# Critical trench depth for silica redeposition during nitride removal

**Result under comment.** A slit of width $w$ and depth $L$ has walls of stacked nitride and oxide layers. Nitride covers the fraction $f$ of each wall and oxide the fraction $1-f$. While the nitride dissolves, silica starts to deposit on the oxide at the closed bottom when $L$ passes the value $L_c$ given by

$$\cosh\frac{L_c}{\ell}=\frac{C_m-C_0}{C_m-C_s},\qquad \ell^2=\frac{wD}{2(1-f)k},\qquad C_m=C_s+\frac{fJ}{(1-f)k}.$$

## Comment 1: the premises and signs

The coordinate $x$ runs from the mouth, $x=0$, to the bottom, $x=L$. $C$ is the amount of dissolved silicon per volume of liquid. The premises are these.

1. Dissolved silicon moves by diffusion with constant diffusivity $D$; the liquid in the slit is at rest.
2. Each unit area of nitride releases silicon at the constant rate $J>0$, whatever the value of $C$.
3. Each unit area of oxide takes up silicon at the rate $k(C-C_s)$, with $k>0$. A positive value means deposition, a negative value dissolution. $C_s$ is the saturation value.
4. The layers are thin compared with $L$, so that their fluxes are averaged over the wall with weights $f$ and $1-f$, where $0<f<1$.
5. $C$ is uniform across the width and along the length of the slit.
6. The bath holds the mouth at $C(0)=C_0<C_s$.
7. The bottom neither releases nor takes up silicon.
8. The walls are flush and stay in place while the concentration profile settles.

## Comment 2: where the factor 2 comes from

Take a slice of liquid between $x$ and $x+dx$, for unit length of slit. Its cross-section for diffusion is $w$. It touches two walls, so its wall area is $2\,dx$.

Diffusion carries the amount $-wD\,C'(x)$ per time into the slice at its upper face and $-wD\,C'(x+dx)$ out of it at its lower face. The net gain by diffusion is therefore $wD\,C''\,dx$. The nitride adds $2fJ\,dx$, and the oxide removes $2(1-f)k(C-C_s)\,dx$. In the steady state the sum vanishes:

$$wD\,C''+2fJ-2(1-f)k\,(C-C_s)=0.$$

The two source terms combine once the constant is absorbed into a shifted concentration. Since $fJ=(1-f)k\,(C_m-C_s)$ by the definition of $C_m$,

$$2fJ-2(1-f)k\,(C-C_s)=2(1-f)k\,(C_m-C).$$

Division by $wD$ gives

$$C''=\frac{C-C_m}{\ell^2}.$$

This shows what the two abbreviations mean. $C_m$ is the concentration at which release by nitride and uptake by oxide cancel on the averaged wall. The length $\ell$ is the distance over which a deviation from $C_m$ changes by a factor $e$ in an exponential solution.

## Comment 3: solving with the mouth and the bottom

The deviation $C-C_m$ is a combination of $\cosh[(L-x)/\ell]$ and $\sinh[(L-x)/\ell]$. At $x=L$ the slope of the first function is zero and that of the second is $-1/\ell$. Premise 7 requires $C'(L)=0$, so the second function drops out. The mouth value fixes the remaining coefficient:

$$C(x)=C_m-(C_m-C_0)\,\frac{\cosh[(L-x)/\ell]}{\cosh(L/\ell)}.$$

The slope is

$$C'(x)=\frac{C_m-C_0}{\ell}\,\frac{\sinh[(L-x)/\ell]}{\cosh(L/\ell)}.$$

Because $C_0<C_s<C_m$, this is positive for $0\le x<L$. The concentration thus rises all the way down, and its largest value is at the bottom.

A balance over the whole slit confirms the prefactors. The walls release the net amount

$$2(1-f)k\int_0^L(C_m-C)\,dx=2(1-f)k\,(C_m-C_0)\,\ell\tanh\frac{L}{\ell}$$

per time and unit length of slit. Since $2(1-f)k=wD/\ell^2$, this equals $wD\,(C_m-C_0)\tanh(L/\ell)/\ell=wD\,C'(0)$, which is the amount that diffuses out through the mouth.

## Comment 4: why the condition marks a threshold

At the bottom the profile gives

$$C(L)=C_m-\frac{C_m-C_0}{\cosh(L/\ell)}.$$

As $L$ grows from zero, $\cosh(L/\ell)$ grows without bound from 1, and $C(L)$ rises steadily from $C_0$ towards $C_m$. The value $C_s$ lies between these two, so it is reached at one depth and at no other. Setting $C(L_c)=C_s$ gives

$$\cosh\frac{L_c}{\ell}=\frac{C_m-C_0}{C_m-C_s}.$$

For $L<L_c$ the largest concentration in the slit is below $C_s$, and the oxide dissolves at every depth. For $L>L_c$ a zone next to the bottom has $C>C_s$, and silica deposits there.

For $L\le L_c$ the steady profile contains no value above $C_s$. The threshold therefore uses the rate law of premise 3 on its dissolution side alone. A different rate constant for deposition would change the profile in a slit deeper than $L_c$, but it would leave $L_c$ itself in place.

## Comment 5: a form without the large constant

When $k$ is small, $C_m$ is large, and the ratio in the threshold condition is a quotient of two nearly equal numbers. The difference can be taken out beforehand. Insert $C_m-C_0=(C_m-C_s)+(C_s-C_0)$:

$$\cosh\frac{L_c}{\ell}=1+\frac{C_s-C_0}{C_m-C_s}=1+\frac{(1-f)k\,(C_s-C_0)}{fJ}.$$

With $\cosh u=1+2\sinh^2(u/2)$ this becomes

$$L_c=2\ell\,\operatorname{arsinh}z,\qquad z=\sqrt{\frac{(1-f)k\,(C_s-C_0)}{2fJ}}.$$

The product $2\ell z$ contains no $k$:

$$2\ell z=2\sqrt{\frac{wD}{2(1-f)k}}\sqrt{\frac{(1-f)k\,(C_s-C_0)}{2fJ}}=\sqrt{\frac{wD\,(C_s-C_0)}{fJ}}\equiv L_0.$$

Hence

$$L_c=L_0\,\frac{\operatorname{arsinh}z}{z}.$$

Three consequences follow.

- As $k\to0$ at fixed $J$, $z\to0$ and $\operatorname{arsinh}z/z\to1$, so $L_c\to L_0$. This is the critical depth with an inert oxide.
- For $z>0$, $\operatorname{arsinh}z<z$, so $L_c<L_0$. Below saturation the oxide dissolves and adds silicon to the liquid, which brings the threshold closer to the mouth.
- The quantity $z$ contains neither $w$ nor $D$. At fixed values of the other parameters, $L_c$ is therefore proportional to $\sqrt{wD}$.

## Comment 6: an oxide floor gives the same threshold

Premise 7 may be replaced by a floor of oxide that takes up silicon at the rate $k_b(C-C_s)$, with $k_b>0$. The flux into the floor is $-D\,C'(L)$, so the new condition is

$$-D\,C'(L)=k_b\,[C(L)-C_s].$$

Write $s=C(L)-C_s$. In the general solution the coefficient of $\cosh[(L-x)/\ell]$ is $C(L)-C_m=s-(C_m-C_s)$. Let $B$ be the coefficient of $\sinh[(L-x)/\ell]$. Then $C'(L)=-B/\ell$, and the floor condition gives $B=k_b\ell s/D$. The mouth condition reads

$$C_0-C_m=[s-(C_m-C_s)]\cosh\frac L\ell+\frac{k_b\ell}{D}\,s\,\sinh\frac L\ell,$$

and its solution is

$$s=\frac{(C_m-C_s)\cosh(L/\ell)-(C_m-C_0)}{\cosh(L/\ell)+(k_b\ell/D)\sinh(L/\ell)}.$$

The denominator is positive. The sign of $s$ is the sign of the numerator, which does not contain $k_b$ and vanishes at $L=L_c$. The reason is visible in the floor condition: at $C(L)=C_s$ an oxide floor exchanges no silicon with the liquid and acts as a closed one.

## Comment 7: what uniformity across the width leaves out

Let $y$ run across the slit from $-w/2$ to $w/2$, and let both walls release the same net flux $N$, uniform over the depth. The two-dimensional problem is

$$\frac{\partial^2C}{\partial x^2}+\frac{\partial^2C}{\partial y^2}=0,\qquad D\,\frac{\partial C}{\partial y}=N\ \text{ at }\ y=\frac w2,$$

with $C$ even in $y$. The function

$$C(x,y)=\bar C(x)+\frac{N}{wD}\left(y^2-\frac{w^2}{12}\right),\qquad wD\,\bar C''=-2N,$$

satisfies both equations. The bracket has zero mean over the width, so $\bar C$ is the mean concentration, and it obeys the slice balance of Comment 2. At the wall the bracket equals $w^2/4-w^2/12=w^2/6$. The liquid at the wall is thus more concentrated than the mean by

$$\delta C=\frac{Nw}{6D}.$$

Premise 5 sets this difference to zero. The scale against which it counts is $C_s-C_0$, the rise in concentration that leads to the threshold.

## Comment 8: from the first contact to the steady state

Let the slit be filled at time $t=0$ with liquid of the mouth concentration $C_0$. The amount stored in a slice changes at the rate $w\,\partial C/\partial t\,dx$, so the balance becomes

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2C}{\partial x^2}-\frac{D}{\ell^2}\,(C-C_m).$$

Let $v$ be the steady profile minus $C(x,t)$. It obeys

$$\frac{\partial v}{\partial t}=D\,\frac{\partial^2v}{\partial x^2}-\frac{D}{\ell^2}\,v,$$

with $v=0$ at the mouth and zero slope at the bottom. At $t=0$ it is positive for $x>0$, because the steady profile rises from $C_0$. Reflection about $x=L$ extends $v$ evenly to the interval from $0$ to $2L$, with the value zero at both ends. The strong maximum principle for this linear diffusion equation then gives $v>0$ inside the interval at every finite time. The concentration therefore approaches the steady profile from below.

For $L\le L_c$ no point of the slit reaches $C_s$ at any finite time. For $L>L_c$ the steady bottom value exceeds $C_s$, and the bottom crosses $C_s$ after a finite time. The steady threshold thus also decides whether deposition occurs during the approach.

The approach is a sum of terms $\sin(q_nx)\,e^{-D(q_n^2+1/\ell^2)t}$. The zero slope at the bottom requires $q_n=(n+\tfrac12)\pi/L$ with $n=0,1,2,\dots$. The slowest term has $n=0$ and the relaxation time

$$\tau=\frac{1}{D\left(\dfrac{\pi^2}{4L^2}+\dfrac1{\ell^2}\right)}.$$

If the nitride surface recedes at the speed $r$, premise 8 requires $r\tau\ll w$.

## Comment 9: a 3D NAND slit in numbers

The slit is 150 nm wide and 5 µm deep. The other inputs are assumed parameters of a model system, so the results are those of the model.

| Quantity | Assumed value |
|---|---|
| nitride fraction $f$ | 0.5 |
| diffusivity $D$ | 5 × 10⁻¹⁰ m²/s |
| oxide rate constant $k$ | 2 × 10⁻⁸ m/s |
| saturation value $C_s$ | 6 mol/m³ |
| mouth value $C_0$ | 5 mol/m³ |
| speed of the nitride surface $r$ | 0.15 nm/s |
| silicon content of the nitride $n_{\mathrm{Si}}$ | 7 × 10⁴ mol/m³ |

**Flux.** A surface receding at speed $r$ releases $J=r\,n_{\mathrm{Si}}$, which is 1.05 × 10⁻⁵ mol/(m² s).

**Abbreviations.** The decay length $\ell$ is 61.2 µm, and $C_m$ is 531 mol/m³. The slit is shorter than $\ell$, so its liquid stays far from the balance value $C_m$. The parameter $z$ is 0.0309.

**Critical depth.** The inert-oxide depth $L_0$ is 3.78 µm. Dissolution of the oxide shortens it by 0.60 nm, and the result is

$L_c$ = 3.78 µm.

The slit is deeper than this, so silica deposits near its bottom.

**Extent of deposition.** With the same $k$ on both sides of saturation, the bottom concentration is 6.75 mol/m³. The profile crosses $C_s$ at the depth $x_s$ that satisfies

$$\cosh\frac{L-x_s}{\ell}=\frac{C_m-C_s}{C_m-C_0}\,\cosh\frac L\ell.$$

This gives $x_s$ = 1.73 µm, and deposition covers the lowest 3.27 µm of the slit.

**Mouth value that prevents it.** Solving the threshold condition for $C_0$ at the given depth yields

$$C_{0,\max}=C_m-(C_m-C_s)\cosh\frac L\ell,$$

which is 4.25 mol/m³. In the model, a bath that holds the mouth at or below this value keeps the whole slit free of deposition.

The concentration $C(x)$ is plotted for the mouth values 5 and 4.25 mol/m³ in the slit of width 150 nm and depth 5 µm, with the other parameters as in the table and the same $k$ on both sides of saturation. The upper curve crosses $C_s$ at $x_s$ and stays above it down to the bottom, whereas the lower one reaches $C_s$ only at the bottom itself.

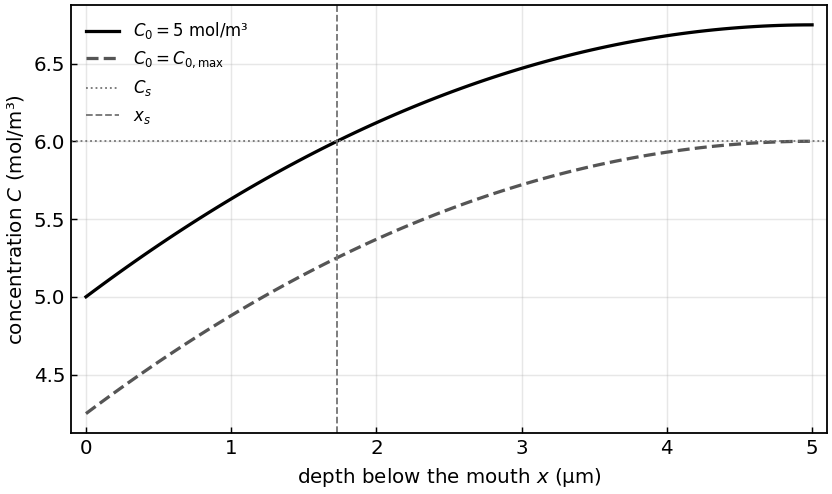

**Premises checked.** The net wall flux is largest at the mouth, where $N=fJ+(1-f)k(C_s-C_0)$. With this value the excess $\delta C$ at the wall is 2.63 × 10⁻⁴ mol/m³, less than a thousandth of $C_s-C_0$. The relaxation time $\tau$ is 20.2 ms. During it the nitride surface recedes by 0.00303 nm, less than a thousandth of the slit width.